\section{Indirect nuclear coupling through conduction electrons and its effect on the second moment}

\subsection{Premises and conventions}

Nuclei sit at fixed positions $\mathbf R_i$ in a metal of volume $V$. The spin operators $\mathbf I_i$ and $\mathbf s$ (electron, spin $1/2$) are dimensionless. The contact coupling to the conduction electrons $e$ is
\begin{equation}
H_c=\sum_{e}\sum_i a_i\,\Omega\,\delta(\mathbf r_e-\mathbf R_i)\,\mathbf I_i\cdot\mathbf s_e ,
\label{eq:contact}
\end{equation}
where $\Omega$ is the volume per atom, so that $a_i$ is an energy. The electrons are free, with states $V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ and energies $E_k=\hbar^2k^2/2m$. They are in their unpolarised ground state, in which every state with $k<k_F$ holds two electrons. $H_c$ is treated to second order, nuclear energies are omitted from the energy denominators, and $V\to\infty$.

\subsection{The effective Hamiltonian}

The first-order term vanishes because the filled sphere has zero mean spin. In second order, $H_c$ lifts an electron from $(\mathbf k,\sigma)$ with $k<k_F$ to $(\mathbf k',\sigma')$ with $k'>k_F$. The matrix element is
\begin{equation}
\sum_i \frac{a_i\Omega}{V}\,e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_i}\,\mathbf I_i\cdot\langle\sigma'|\mathbf s|\sigma\rangle .
\end{equation}
Multiplication by the conjugate element and summation over both electron spins brings in
\begin{equation}
\sum_{\sigma\sigma'}\langle\sigma|s_\beta|\sigma'\rangle\langle\sigma'|s_\alpha|\sigma\rangle=\mathrm{Tr}(s_\beta s_\alpha)=\tfrac12\delta_{\alpha\beta}.
\label{eq:spintrace}
\end{equation}
Terms with both factors from the same nucleus are proportional to $\mathbf I_i^2$ and are constants. For a pair $i\neq j$ the two orderings contribute equally, and their factor 2 cancels the $\tfrac12$ in \eqref{eq:spintrace}. Hence $H_{\rm eff}=\sum_{i<j}A_{ij}\,\mathbf I_i\cdot\mathbf I_j$ with
\begin{equation}
A_{ij}=a_ia_j\Omega^2\int_{k<k_F}\!\frac{d^3k}{(2\pi)^3}\int_{k'>k_F}\!\frac{d^3k'}{(2\pi)^3}\,
\frac{e^{i(\mathbf k-\mathbf k')\cdot\mathbf R}}{E_k-E_{k'}},\qquad \mathbf R=\mathbf R_i-\mathbf R_j .
\end{equation}
The angular integral $\int d\hat{\mathbf k}\,e^{\pm i\mathbf k\cdot\mathbf R}=4\pi\sin(kR)/(kR)$, used twice, gives
\begin{equation}
A_{ij}=a_ia_j\Omega^2\,\frac{2m}{\hbar^2}\,\frac{1}{4\pi^4R^2}\int_0^{k_F}\!dk\,k\sin kR\int_{k_F}^{\infty}\!dk'\,\frac{k'\sin k'R}{k^2-k'^2}.
\label{eq:double}
\end{equation}

\subsection{The two radial integrals}

The inner integral can be extended to $0<k'<\infty$. To see this, cut out the strip $|k^2-k'^2|<\epsilon$. The added region has $k$ and $k'$ both below $k_F$, and there the integrand changes sign when $k$ and $k'$ are exchanged, so its integral is zero for every $\epsilon$. As $\epsilon\to0$ the inner integral becomes a principal value. It stays bounded in the process, since $\sin(\sqrt u\,R)$ is Hölder continuous in $u=k'^2$ and vanishes at $u=0$, so the limit may be taken under the integral over $k$.

The integrand is even in $k'$. With $q$ written for $k'$ and partial fractions,
\begin{equation}
J(k)=\mathcal P\!\int_0^\infty\!\frac{q\sin qR}{k^2-q^2}\,dq
=-\frac14\,\mathcal P\!\int_{-\infty}^{\infty}\!\sin qR\left[\frac1{q-k}+\frac1{q+k}\right]dq .
\end{equation}
Set $q=t\pm k$ in the two terms. Then $\sin qR=\sin tR\cos kR\pm\cos tR\sin kR$. The part with $\cos(tR)/t$ is odd and drops out, and $\int_{-\infty}^{\infty}\sin(tR)/t\,dt=\pi$. Each term therefore gives $\pi\cos kR$, and
\begin{equation}
J(k)=-\frac{\pi}{2}\cos kR .
\label{eq:J}
\end{equation}
The outer integral follows by parts, with $x=2k_FR$:
\begin{equation}
\int_0^{k_F}k\sin kR\cos kR\,dk=\frac12\int_0^{k_F}k\sin 2kR\,dk=\frac{\sin x-x\cos x}{8R^2}.
\label{eq:outer}
\end{equation}
Insertion of \eqref{eq:J} and \eqref{eq:outer} in \eqref{eq:double} yields the Ruderman--Kittel coupling
\begin{equation}
\boxed{A_{ij}=a_ia_j\Omega^2\,\frac{m}{32\pi^3\hbar^2}\,\frac{x\cos x-\sin x}{R^4},\qquad x=2k_FR .}
\label{eq:RK}
\end{equation}
For $x\to0$ the numerator tends to $-x^3/3$. With $a_ia_j>0$ the coupling then favours parallel spins; at larger $x$ its sign oscillates.

\subsection{Second moment of the resonance line}

Let the metal contain two isotopes with spins $\mathbf I_i$ (observed) and $\mathbf S_k$, in a field along $z$. The Larmor frequencies, and their difference, are large compared with the spin couplings divided by $\hbar$. Terms that oscillate at these frequencies are dropped. An unlike pair then keeps $A_{ik}I_{iz}S_{kz}$ from the indirect coupling and $C_{ik}I_{iz}S_{kz}$ from the dipolar coupling, with
\begin{equation}
C_{ik}=\frac{\mu_0}{4\pi}\,\frac{\gamma_I\gamma_S\hbar^2}{R_{ik}^3}\,(1-3\cos^2\theta_{ik}),
\end{equation}
where $\theta_{ik}$ is the angle between $\mathbf R_{ik}$ and the field. Like pairs keep the whole of $A_{ij}\mathbf I_i\cdot\mathbf I_j$ and a secular dipolar part $H_d^{II}$. No other spin couplings are present.

All nuclear energies are small compared with $k_BT$, so the line shape is the Fourier transform of
\begin{equation}
G(t)=\frac{\mathrm{Tr}\big(e^{iH't/\hbar}I_xe^{-iH't/\hbar}I_x\big)}{\mathrm{Tr}\,I_x^2},\qquad I_x=\sum_iI_{ix},
\end{equation}
where $H'$ is the sum of the retained couplings. The second moment in angular frequency, about the Larmor frequency, is
\begin{equation}
M_2=-G''(0)=-\frac{\mathrm{Tr}\,[H',I_x]^2}{\hbar^2\,\mathrm{Tr}\,I_x^2}.
\label{eq:M2}
\end{equation}

\emph{Like spins.} The product $\mathbf I_i\cdot\mathbf I_j$ is invariant under a common rotation of both spins, so it commutes with $I_x$. The indirect coupling between like spins thus drops out of \eqref{eq:M2}, including its cross terms with the dipolar coupling. Couplings among the $\mathbf S_k$ alone commute with $I_x$ as well.

\emph{Unlike spins.} With $[I_{iz},I_{ix}]=iI_{iy}$,
\begin{equation}
[H',I_x]=[H_d^{II},I_x]+i\sum_{i,k}(A_{ik}+C_{ik})\,I_{iy}S_{kz}.
\end{equation}
The first term contains no $\mathbf S$, and $\mathrm{Tr}\,S_{kz}=0$, so the cross terms vanish. Products of two different $I_{iy}S_{kz}$ are traceless too. In a space of dimension $D$, isotropy gives $\mathrm{Tr}\,I_{iy}^2=D\,I(I+1)/3$, and $\mathrm{Tr}\,I_{iy}^2S_{kz}^2=D\,I(I+1)S(S+1)/9$. For $N_I$ observed spins,
\begin{equation}
M_2=M_2^{II}+\frac{S(S+1)}{3\hbar^2N_I}\sum_{i,k}(A_{ik}+C_{ik})^2 ,
\label{eq:full}
\end{equation}
where $M_2^{II}$ is the dipolar like-spin moment.

The square contains the cross term $2A_{ik}C_{ik}$. Let the sites form a cubic lattice on which each site holds an $S$ nucleus with the same probability $c$, independently of the others. Averaged over occupations, the cross term is a sum over complete shells. On a shell $A$ and $R$ are constant, and cubic symmetry makes the mean of $\cos^2\theta$ equal to $1/3$, so the cross term vanishes. The indirect coupling then adds
\begin{equation}
\boxed{\Delta M_2=\frac{S(S+1)}{3\hbar^2}\;c\sum_{\mathbf R\ne0}A_{IS}(R)^2 ,}
\label{eq:dM2}
\end{equation}
where $A_{IS}$ is \eqref{eq:RK} for one nucleus of each isotope.

\subsection{Illustration: a two-isotope model of copper}

Consider an fcc model of copper with $^{63}$Cu as the observed spins $I$ and $^{65}$Cu as the spins $S$. Its parameters are assumed: cubic lattice constant $a_c=$ 0.36 nm, one free electron per atom, spin 1.5 for both isotopes, $c=$ 0.3, and contact energies 0.012 meV for $I$ and 0.013 meV for $S$. The numbers that follow belong to this model.

With $\Omega=a_c^3/4$ and $k_F=(3\pi^2/\Omega)^{1/3}$, the Fermi wave number is 13.6 nm$^{-1}$. The first four shells have radii $R_n=a_c\sqrt{n/2}$ and are generated by the vectors $(1,1,0)$, $(2,0,0)$, $(2,1,1)$ and $(2,2,0)$ in units of $a_c/2$. Equation \eqref{eq:RK} gives:

\begin{center}
\begin{tabular}{cccc}
shell $n$ & sites & $R_n$ (nm) & $A_{IS}/h$ (Hz)\\ \hline
1 & 12 & 0.255 & 78.6\\
2 & 6 & 0.360 & −35.0\\
3 & 24 & 0.441 & 19.5\\
4 & 12 & 0.509 & 2.45
\end{tabular}
\end{center}

The coupling crosses zero just beyond the fourth shell, which is why its value on that shell is so small. The curve shows $A_{IS}/h$ from \eqref{eq:RK} as a function of a continuous distance $R$, with $k_F=$ 13.6 nm$^{-1}$ and the contact energies held at 0.012 meV and 0.013 meV; the points mark the four shells of the table.

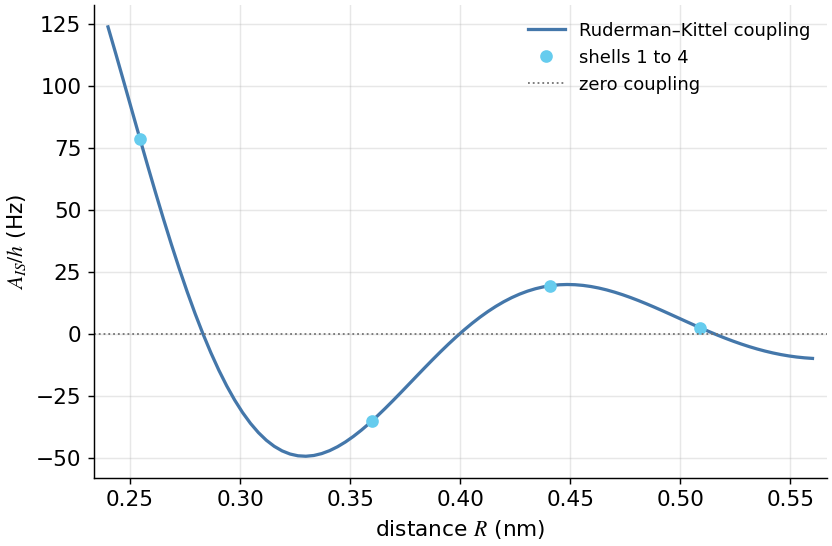

The nearest-neighbour coupling is positive and favours antiparallel spins. To express it as a temperature, take an isolated unlike pair in zero field with this coupling alone. For total spin $F$ its energy is $\tfrac12A_{IS}[F(F+1)-2I(I+1)]$, so the levels from $F=0$ to $F=2I$ span $I(2I+1)A_{IS}$. Divided by $k_B$, this span is 2.26 × 10⁻⁸ K.

For the resonance line in a strong field, at spin temperatures that satisfy the premise of small nuclear energies, the four shells in \eqref{eq:dM2} give $\Delta M_2=$ 1.34 × 10⁶ s$^{-2}$, or $\sqrt{\Delta M_2}/2\pi=$ 184 Hz. Every further shell adds a non-negative term, so these values are lower bounds on the full lattice sum of the model.